SHADOW XMCD-PEEM OF A NANOWIRE: SOLUTION KEY

Problem

A model CoNi nanowire of circular cross-section lies on a flat non-magnetic substrate. X-rays arrive perpendicular to the wire axis at a grazing angle θ = 16° and cross the wire before reaching the substrate. The electron count from the substrate is proportional to the X-ray intensity arriving there, with the same factor for both helicities. Counts are summed over a narrow strip at the centre of the shadow, where the path in the wire equals the diameter d.

The following data were made for the exercise, and the shadow counts are rounded to hundreds.

Diameter: d = 60 ± 1.5 nm
Count without the wire, per helicity: N₀ = 3000000, taken as free of error

Azimuth A: N₊ = 441000, N₋ = 559800
Azimuth B: N₊ = 604300, N₋ = 410500

Between A and B the sample is turned by 180° about its normal, and its magnetisation is unchanged. The degree of circular polarisation is assumed to be Pc = 0.9, and the dichroic coefficient of the saturated wire is assumed to be Δμ = 0.01 nm⁻¹.

Find the mean absorption coefficient μ, the magnetisation direction m and the thickness that gives the difference of the counts its highest signal-to-noise ratio (SNR), with errors.

Conventions

Axes are fixed to the sample: x in the surface and across the wire, y along the wire, z along the outward normal. The vector m is uniform in the segment and has unit length. The unit vector k points along the beam, and p = m·k. Pure helicities ± are absorbed with coefficients μ ± Δμ p/2. The beam is an incoherent mixture with fractions (1 ± Pc)/2 of the two helicities. Errors are one standard deviation, propagated to first order; shadow counts are independent and Poisson distributed, and the error of d is independent of them.

(a) From counts to projections

Let X = Δμ p d/2. Adding the two helicity fractions gives

N± = N₀ exp(−μd) (cosh X ∓ Pc sinh X).

With S = N₋ + N₊ and r = (N₋ − N₊)/S, this becomes r = Pc tanh X, so

p = 2X/(Δμ d), X = artanh(r/Pc).

To first order in X, ln(N₋/N₊) = Pc Δμ p d. The dichroism therefore contains m through its projection on the beam.

Results: p_A = 0.442 and p_B = −0.718.

(b) Magnetisation

The beam directions are k_A = (cos θ, 0, −sin θ) and k_B = (−cos θ, 0, −sin θ). Hence

p_A = m_x cos θ − m_z sin θ
p_B = −m_x cos θ − m_z sin θ,

where the weights are cos θ = 0.96 and sin θ = 0.28. Subtracting and adding,

m_x = (p_A − p_B)/(2 cos θ) = 0.604
m_z = −(p_A + p_B)/(2 sin θ) = 0.501.

The axial component is absent from both projections. Unit length gives |m_y| = √(1 − m_x² − m_z²) = 0.620; its sign remains undetermined.

(c) Absorption

The sum of the counts is S = 2N₀ exp(−μd) cosh X, so

μd = ln(2N₀ cosh X/S).

Azimuth A gives 1.7997 and B gives 1.8001. They differ by less than the combined counting error derived in (d). Their mean, divided by d, gives μ = 0.0300 nm⁻¹.

(d) Errors

Poisson variances N₊ and N₋ give

σ_r² = 4N₊N₋/S³ = (1 − r²)/S.

Since dX/dr = Pc/(Pc² − r²), the counting error of p is

σ_p = [2/(Δμ d)] Pc √((1 − r²)/S)/(Pc² − r²),

which is 0.00374 for A and 0.00378 for B. With Q = √(σ_pA² + σ_pB²), the counting errors of m_x and m_z are Q/(2 cos θ) and Q/(2 sin θ). The counting error of m_z is thus larger than that of m_x by the factor cot θ = 3.49.

Both components scale as 1/d, which adds the relative error σ_d/d in quadrature:

σ(m_x) = 0.015, σ(m_z) = 0.016.

In both, the diameter contributes more than the counts.

For the axial component, let a = m_x/(2 cos θ), b = m_z/(2 sin θ) and q = m_x² + m_z². Differentiating |m_y| with respect to p_A, p_B and d gives

σ(|m_y|)² = [(a − b)²σ_pA² + (a + b)²σ_pB² + q²(σ_d/d)²]/m_y²,

so σ(|m_y|) = 0.026.

The covariance of S and r vanishes. For each azimuth the variance of μd is therefore

σ_τ² = 1/S + tanh²X σ_X², σ_X = Δμ d σ_p/2.

The mean of the two has error σ̄ = ½√(σ_τA² + σ_τB²), and

σ_μ/μ = √[(σ̄/(μd))² + (σ_d/d)²],

which gives σ_μ = 7.5 × 10⁻⁴ nm⁻¹.

(e) Best thickness

Consider path length t at fixed N₀, μ, Δμ and p. To first order in Δμ p t, the difference of the counts is N₀ Pc Δμ |p| t exp(−μt), and its noise is √(2N₀ exp(−μt)). Therefore

SNR = Pc Δμ |p| t √(N₀/2) exp(−μt/2).

Setting d ln(SNR)/dt = 1/t − μ/2 to zero gives the maximum at μt = 2:

t = 2/μ = 66.7 ± 1.7 nm.

Keeping the full dependence on X, with p = p_B, puts the maximum at 66.1 nm. In the first-order formula, the present wire reaches a fraction 0.995 of the maximum SNR.

The plot below shows the first-order SNR against t for the projections p_A and p_B, with N₀, Pc, μ and Δμ fixed at the values above. The larger |p| of azimuth B raises the curve but leaves its maximum at t = 2/μ. The maximum is broad, and the present diameter of 60 nm lies close to its top.

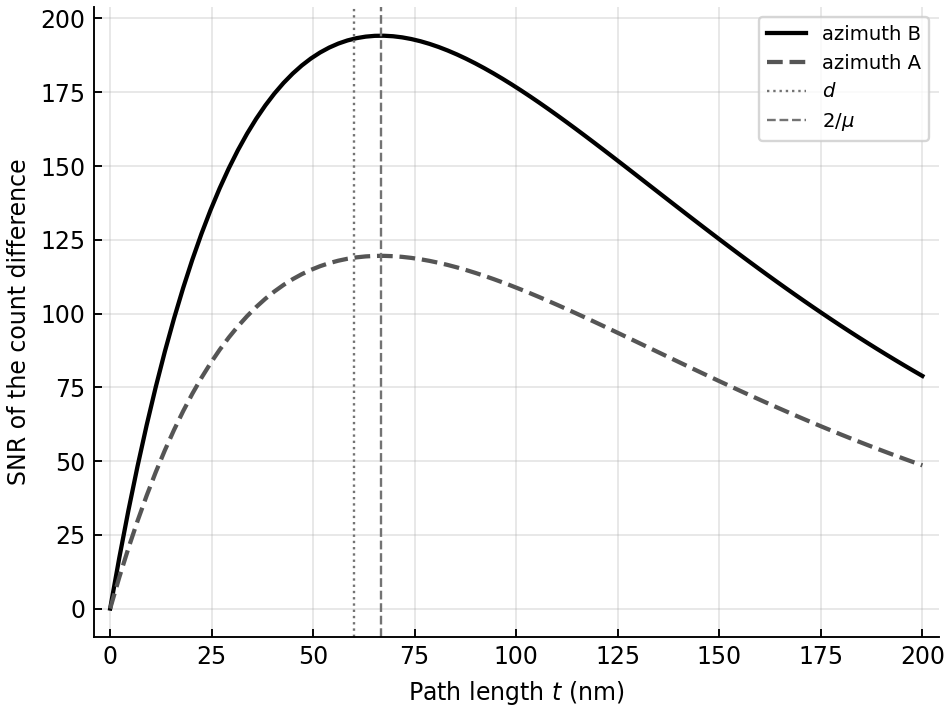

Answer for the model wire

μ = 0.0300 ± 7.5 × 10⁻⁴ nm⁻¹
m_x = 0.604 ± 0.015
m_z = 0.501 ± 0.016
|m_y| = 0.620 ± 0.026